\section*{Definiteness and low rank of first-order doubles amplitudes: a butadiene model from its amplitude spectrum}

\subsection*{Conventions}

The reference is a closed-shell Hartree--Fock determinant with real canonical orbitals, $o$ occupied ($i,j$) and $v$ virtual ($a,b$). A compound index $I=ia$ or $J=jb$ labels an orbital excitation. The excitation energies $\Delta_I=\varepsilon_a-\varepsilon_i$ form a diagonal matrix $\Delta$ and are taken to lie in $[\Delta_{\min},\Delta_{\max}]$ with $\Delta_{\min}>0$. The Coulomb matrix $V_{IJ}=(ia|jb)$ is the repulsion between the transition densities $\rho_I=\phi_i\phi_a$ and $\rho_J=\phi_j\phi_b$. The first-order M{\o}ller--Plesset amplitude for exciting $i\to a$ with spin up and $j\to b$ with spin down, and the second-order opposite-spin energy, are
\begin{equation}\label{eq:t}
t_{IJ}=-\frac{V_{IJ}}{\Delta_I+\Delta_J},\qquad E_{\mathrm{OS}}=\sum_{IJ}t_{IJ}V_{IJ}=\mathrm{tr}\,(tV).
\end{equation}
The symmetric matrix $t$ has dimension $ov$, eigenvalues $\lambda_1\le\lambda_2\le\dots$ and orthonormal eigenvectors $u_k$. Keeping the first $m$ of these modes defines
\begin{equation}\label{eq:trunc}
t^{(m)}=\sum_{k\le m}\lambda_k u_ku_k^{T},\qquad E_m=\mathrm{tr}\,(t^{(m)}V),
\end{equation}
so that $E_0=0$ and $E_{ov}=E_{\mathrm{OS}}$.

\subsection*{Statements}

\textbf{1. Definiteness.} The matrix $t$ is negative semidefinite.

\textbf{2. Monotonic truncation.} Mode $k$ contributes
\begin{equation}\label{eq:inc}
E_k-E_{k-1}=\lambda_k\,u_k^{T}Vu_k=-2\lambda_k^2d_k\le0,\qquad d_k=u_k^{T}\Delta u_k ,
\end{equation}
where the mean excitation energy $d_k$ lies in $[\Delta_{\min},\Delta_{\max}]$. Discarding modes therefore raises the opposite-spin energy monotonically.

\textbf{3. Low rank.} Let $V=BB^{T}$, where $B$ has $N_{\mathrm{aux}}$ columns, as for density-fitted integrals. Let a quadrature with $n_q$ nodes $z_q$ and weights $w_q>0$ satisfy
\begin{equation}\label{eq:quad}
\Bigl|1-D\sum_{q=1}^{n_q}w_qe^{-z_qD}\Bigr|\le\xi\qquad\text{for } 2\Delta_{\min}\le D\le2\Delta_{\max}.
\end{equation}
Replacing $1/D$, with $D=\Delta_I+\Delta_J$, by this sum in \eqref{eq:t} gives a negative semidefinite matrix $\tilde t$ of rank at most $m_*=n_qN_{\mathrm{aux}}$. If $m_*<ov$, truncation of $t$ itself obeys
\begin{equation}\label{eq:bound}
0\le E_{m_*}-E_{\mathrm{OS}}\le\xi^2\,\frac{\Delta_{\max}}{\Delta_{\min}}\,|E_{\mathrm{OS}}| .
\end{equation}
Consider systems of size $N$ with $o$, $v$ and $N_{\mathrm{aux}}$ proportional to $N$, and with $\Delta_{\min}$, $\Delta_{\max}$ and $\xi>0$ fixed. Then $n_q$ can be held fixed, and the rank of $\tilde t$ is $O(N)$ against a dimension $O(N^2)$.

\subsection*{The inverse problem}

The following model of the $\pi$ system of butadiene is assumed. Four electrons occupy a chain of four orthonormal carbon $p$ orbitals of equal site energy. The hopping element is $-\beta_1$ on the two terminal bonds and $-\beta_2$ on the central bond. Two electrons on the same site repel with energy $U$, and all other two-electron integrals in the site basis vanish. The positive parameters $\beta_1$, $\beta_2$ and $U$ are unknown. Values inferred for them belong to this model.

The table lists what a calculation with eigenvalue truncation would report. The values are made for the exercise and rounded to three decimals, so each eigenvalue is uncertain by $h=0.0005$ and each energy by $h_E=0.0005$~eV. Parity refers to the behaviour of the transition densities under reversal of the chain.

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & parity & $-\lambda_k$ & $-E_k$ (eV)\\
\hline
1 & odd & 0.263 & 0.683\\
2 & even & 0.198 & 1.155\\
3 & odd & 0.036 & 1.174\\
4 & even & 0 & 1.174\\
\hline
\end{tabular}
\end{center}

The task is to find $\beta_1$, $\beta_2$ and $U$ with their errors.

\textbf{4. Inversion.} Form the combinations
\begin{equation}\label{eq:data}
S=-(\lambda_1+\lambda_3),\qquad M=-\lambda_2,\qquad G=E_1-E_2 .
\end{equation}
If mode~2 is even, as in the table, and $S>M>0$ and $G>0$, they determine the parameters uniquely:
\begin{equation}\label{eq:inv}
\begin{gathered}
p=\frac{1}{1+\sqrt{1+8S/M}},\qquad W=\frac{G}{2M^2},\\
\beta_1=W\sqrt p,\qquad \beta_2=W\sqrt{1-4p},\qquad U=\frac{MW}{p}.
\end{gathered}
\end{equation}

\subsection*{Proofs of Statements 1 to 3}

For a real vector $y$, the number $y^{T}Vy$ is the self-repulsion of the density $\sum_Iy_I\rho_I$. The Coulomb kernel has a positive Fourier transform, so this number is non-negative: $V$ is a positive semidefinite Gram matrix. The same holds for $V=BB^{T}$ and for the site model, where $V_{IJ}=U\sum_n\rho_I(n)\rho_J(n)$ with $n$ running over sites. Since $1/D=\int_0^\infty e^{-zD}\,dz$ for $D>0$,
\begin{equation}\label{eq:laplace}
t=-\int_0^\infty e^{-z\Delta}\,V\,e^{-z\Delta}\,dz .
\end{equation}
The integrand is a congruence of $V$. With $y_z=e^{-z\Delta}y$ it follows that $y^{T}ty=-\int_0^\infty y_z^{T}Vy_z\,dz\le0$, which is Statement~1.

The first equality in \eqref{eq:inc} follows from \eqref{eq:trunc}. Multiplying the amplitude in \eqref{eq:t} by its denominator gives the Lyapunov equation
\begin{equation}\label{eq:lyap}
\Delta t+t\Delta=-V .
\end{equation}
Its expectation value in $u_k$ is $2\lambda_kd_k=-u_k^{T}Vu_k$, which gives the second equality. As $d_k$ is an average of the $\Delta_I$ with the squared components of $u_k$ as weights, it lies between their bounds. This proves Statement~2.

For Statement~3, write
\begin{equation}
\tilde t=-ZZ^{T},\qquad Z=\bigl(\sqrt{w_1}\,e^{-z_1\Delta}B,\ \dots,\ \sqrt{w_{n_q}}\,e^{-z_{n_q}\Delta}B\bigr).
\end{equation}
The matrix $Z$ has $m_*$ columns, which establishes both the sign and the rank. By \eqref{eq:quad}, $|\tilde t_{IJ}-t_{IJ}|\le\xi|t_{IJ}|$. Statement~1 shows that the eigenvalues are ordered by decreasing magnitude, so by the Eckart--Young theorem $t^{(m_*)}$ is a best approximation to $t$ of rank at most $m_*$ in the Frobenius norm. Hence
\begin{equation}
\sum_{k>m_*}\lambda_k^2\le\|t-\tilde t\|_F^2\le\xi^2\sum_k\lambda_k^2 .
\end{equation}
Equation \eqref{eq:inc} gives $E_{m_*}-E_{\mathrm{OS}}\le2\Delta_{\max}\sum_{k>m_*}\lambda_k^2$ and $|E_{\mathrm{OS}}|\ge2\Delta_{\min}\sum_k\lambda_k^2$. Together these yield \eqref{eq:bound}.

A quadrature independent of $N$ is supplied by the midpoint rule, $w_q=\tau$ and $z_q=(q-\tfrac12)\tau$. Summing the geometric series gives
\begin{equation}
D\sum_{q=1}^{n_q}w_qe^{-z_qD}=\frac{\tau D/2}{\sinh(\tau D/2)}\,\bigl(1-e^{-n_q\tau D}\bigr).
\end{equation}
Both factors lie between 0 and 1; the first falls with $D$ and the second rises. Choose $\tau$ so that the first is at least $1-\xi/2$ at $D=2\Delta_{\max}$, and then $n_q$ so that the second is at least $1-\xi/2$ at $D=2\Delta_{\min}$. Then \eqref{eq:quad} holds, and $N$ has entered neither choice.

The rank bound is a property of $\tilde t$, whereas $t$ can have full rank even for $N_{\mathrm{aux}}=1$. In that case Cauchy's determinant formula gives
\begin{equation}
\det(-t)=\prod_IB_I^2\;\frac{\prod_{I<J}(\Delta_I-\Delta_J)^2}{\prod_{I,J}(\Delta_I+\Delta_J)},
\end{equation}
which is positive when the $\Delta_I$ are distinct and no $B_I$ vanishes.

\subsection*{Proof of Statement 4}

Define $W=\sqrt{4\beta_1^2+\beta_2^2}$ and an angle $0<\theta<\pi/4$ by $\tan2\theta=2\beta_1/\beta_2$. With $s=\sin\theta$ and $c=\cos\theta$, put
\begin{equation}\label{eq:pr}
p=s^2c^2=\frac{\beta_1^2}{W^2},\qquad r=c^2-s^2=\frac{\beta_2}{W}=\sqrt{1-4p}.
\end{equation}
Substitution into the hopping matrix verifies the orbitals and energies
\begin{equation}
\begin{aligned}
\phi_1&=(s,c,c,s)/\sqrt2, & \varepsilon_1&=-Wc^2,\\
\phi_2&=(c,s,-s,-c)/\sqrt2, & \varepsilon_2&=-Ws^2,\\
\phi_3&=(c,-s,-s,c)/\sqrt2, & \varepsilon_3&=Ws^2,\\
\phi_4&=(s,-c,c,-s)/\sqrt2, & \varepsilon_4&=Wc^2.
\end{aligned}
\end{equation}
Double occupation of $\phi_1$ and $\phi_2$ places one electron on each site. The mean field is then the uniform shift $U/2$, which is absorbed in the energy zero, so these are canonical Hartree--Fock orbitals. The four $\pi$ excitations have
\begin{equation}
\begin{aligned}
\rho_{23}&=\tfrac12(c^2,-s^2,s^2,-c^2), & \Delta_{23}&=W(1-r),\\
\rho_{14}&=\tfrac12(s^2,-c^2,c^2,-s^2), & \Delta_{14}&=W(1+r),\\
\rho_{13}=\rho_{24}&=\tfrac12sc\,(1,-1,-1,1), & \Delta_{13}=\Delta_{24}&=W.
\end{aligned}
\end{equation}
The first two are odd and the last two even, and $V$ does not couple the two sets. In the orders $(23,14)$ and $(13,24)$, and with $c^4+s^4=1-2p$,
\begin{equation}
V_{\mathrm{odd}}=U\begin{pmatrix}\tfrac12-p&p\\ p&\tfrac12-p\end{pmatrix},\qquad
V_{\mathrm{even}}=Up\begin{pmatrix}1&1\\1&1\end{pmatrix}.
\end{equation}
Dividing by the denominators and using $1-r^2=4p$ gives
\begin{equation}\label{eq:blocks}
t_{\mathrm{odd}}=-\frac12\begin{pmatrix}S(1+r)&M\\ M&S(1-r)\end{pmatrix},\qquad
t_{\mathrm{even}}=-\frac M2\begin{pmatrix}1&1\\1&1\end{pmatrix},
\end{equation}
where
\begin{equation}\label{eq:SM}
S=\frac UW\,\frac{1-2p}{8p},\qquad M=\frac UW\,p .
\end{equation}
The odd block has trace $-S$, and the even block has eigenvalues $-M$ and $0$. With the parities of the table, modes 1 and 3 span the odd block and $\lambda_2=-M$, so these are the $S$ and $M$ of \eqref{eq:data}. The zero eigenvalue arises because two excitations share both their density and their energy.

The ratio $S/M=(1-2p)/(8p^2)$ decreases from infinity to 1 as $p$ runs from 0 to $1/4$. For $S>M$ it thus fixes one admissible $p$, the positive root of $8(S/M)p^2+2p-1=0$, which is the first formula in \eqref{eq:inv}. On the even block $\Delta$ is $W$ times the unit matrix, so $d_2=W$, and \eqref{eq:inc} reads $G=2M^2W$. Equations \eqref{eq:pr} and \eqref{eq:SM} then give the three parameters, which completes the proof.

Both kinds of data are needed. A common factor on $\beta_1$, $\beta_2$ and $U$ leaves every $\lambda_k$ unchanged. A factor $f^2$ on the hoppings together with $f$ on $U$ sends $t$ to $t/f$ and $V$ to $fV$, and leaves every $E_m$ unchanged.

\subsection*{Inferred parameters and propagation of errors}

The data give $S=0.299$, $M=0.198$ and $G=0.472$~eV, which meet the conditions of Statement~4. It follows that $p=0.2166$ and $r=0.365$.

Let $\sigma=\delta S/S$, $\nu=\delta M/M$ and $\eta=\delta G/G$ be the relative errors of the data, and work to first order in them. Logarithmic differentiation of $S/M=(1-2p)/(8p^2)$ and of $W=G/(2M^2)$ gives
\begin{equation}
\frac{\delta p}{p}=-\kappa(\sigma-\nu),\qquad \kappa=\frac{1-2p}{2(1-p)},\qquad \frac{\delta W}{W}=\eta-2\nu ,
\end{equation}
while $r=\sqrt{1-4p}$ gives
\begin{equation}
\frac{\delta r}{r}=\chi\kappa(\sigma-\nu),\qquad \chi=\frac{2p}{1-4p}=\frac{2\beta_1^2}{\beta_2^2}.
\end{equation}
Here $\kappa=0.362$ and $\chi=3.24$. Each inferred energy $X$ is proportional to $G$, so its error has the form
\begin{equation}\label{eq:lin}
\frac{\delta X}{X}=\eta+K\sigma-L\nu ,
\end{equation}
with the coefficients listed below. The combinations $S$ and $G$ each contain two rounded numbers and $M$ contains one, and no datum is shared among them. The largest first-order error is therefore
\begin{equation}\label{eq:worst}
\delta_{\max}X=X\left(\frac{2h_E}{G}+|K|\,\frac{2h}{S}+|L|\,\frac hM\right).
\end{equation}
If the rounding errors are taken as independent and uniformly distributed, their variances are $h^2/3$ and $h_E^2/3$, and the standard deviation is
\begin{equation}
\delta_{\mathrm{sd}}X=\frac{X}{\sqrt3}\left(\frac{2h_E^2}{G^2}+\frac{2K^2h^2}{S^2}+\frac{L^2h^2}{M^2}\right)^{1/2}.
\end{equation}

\begin{center}
\begin{tabular}{cccccc}
\hline
$X$ & $K$ & $L$ & value (eV) & $\delta_{\max}X$ (eV) & $\delta_{\mathrm{sd}}X$ (eV)\\
\hline
$\beta_1$ & $-\kappa/2$ & $2+K$ & 2.802 & 0.021 & 0.008\\
$\beta_2$ & $\chi\kappa$ & $2+K$ & 2.200 & 0.031 & 0.011\\
$U$ & $\kappa$ & $1+K$ & 5.503 & 0.037 & 0.012\\
$W$ & $0$ & $2$ & 6.020 & 0.043 & 0.018\\
$\Delta_{23}$ & $-\chi\kappa r/(1-r)$ & $2+K$ & 3.820 & 0.029 & 0.009\\
\hline
\end{tabular}
\end{center}

The difference $\beta_1-\beta_2$ exceeds the sum of the two error bounds, so the data resolve the alternation of the hoppings. The central hopping has the largest relative bound of the five quantities, 1.4\,\%. Its sensitivity $\chi\kappa$ diverges as $\beta_2/\beta_1\to0$, where $\kappa\to1/3$. Inserting the extreme data $S+2h$, $M-h$ and $G+2h_E$ into \eqref{eq:inv} without linearising raises $\beta_2$ by 0.0310~eV, compared with 0.0309~eV from \eqref{eq:worst}.

\subsection*{Checks with the remaining data}

The inversion used three combinations of six numbers, which leaves three tests of the model. Diagonalising the odd block in \eqref{eq:blocks} gives
\begin{equation}
\lambda_{1,3}=-\tfrac12(S\pm Q),\qquad d_{1,3}=W\Bigl(1\mp\frac{Sr^2}{Q}\Bigr),\qquad Q=\sqrt{S^2r^2+M^2},
\end{equation}
with the upper signs for mode~1. The inferred parameters then predict $-\lambda_1=0.26258$ and $-\lambda_3=0.03642$. Through \eqref{eq:inc} they predict the values 0.68349, 1.15549 and 1.17428~eV for $-E_1$, $-E_2$ and $-E_3$. Each agrees with its datum within the rounding interval.

The two leading eigenvalues coincide at $\beta_2=0$, where the chain falls into two separate double bonds and $\lambda_3$ vanishes, and they move apart as the central hopping grows. The figure shows $-\lambda_1$, $-\lambda_2$ and $-\lambda_3$ from \eqref{eq:blocks} against $\beta_2/\beta_1$, with $\beta_1=2.802$~eV and $U=5.503$~eV held fixed; $\lambda_4$ is zero throughout. At the inferred ratio $\beta_2/\beta_1=0.785$ all three tabulated values lie on their curves, although the two odd eigenvalues entered the inversion only through their sum.

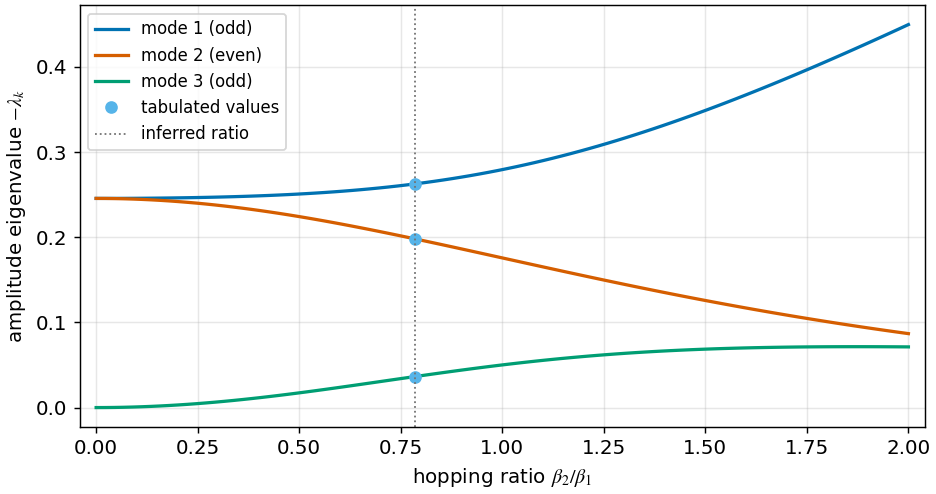

The lowest excitation, $2\to3$, has the weight $\tfrac12(1+Sr/Q)=0.74$ in the leading mode. That mode recovers 58\,\% of the opposite-spin energy of the model, and the first two modes recover 98\,\%.

Equation \eqref{eq:inc} also gives the mean excitation energies directly from the data, $d_k=(E_{k-1}-E_k)/(2\lambda_k^2)$, namely $d_1=4.94$~eV and $d_3=7.33$~eV. Because $u_1$ and $u_3$ span the odd block, $d_1+d_3=\Delta_{23}+\Delta_{14}=2W$. This provides a second estimate $W'=(d_1+d_3)/2$, whose first-order bound follows by logarithmic differentiation of each $d_k$:
\begin{equation}
\delta_{\max}W'=\frac{d_1}{2}\left(\frac{h_E}{|E_1|}+\frac{2h}{|\lambda_1|}\right)+\frac{d_3}{2}\left(\frac{2h_E}{E_2-E_3}+\frac{2h}{|\lambda_3|}\right).
\end{equation}
The result, $W'=(6.13\pm0.31)$~eV, agrees with $W$, but its bound is more than five times as large. The third mode supplies 96\,\% of that bound. Its energy contribution is quadratic in its small eigenvalue, so discarding it costs 0.019~eV. Rounding contributes a relative error of 5\,\% through this increment and 3\,\% through $\lambda_3^2$, which to first order leaves $d_3$ uncertain by 8\,\% in the worst case.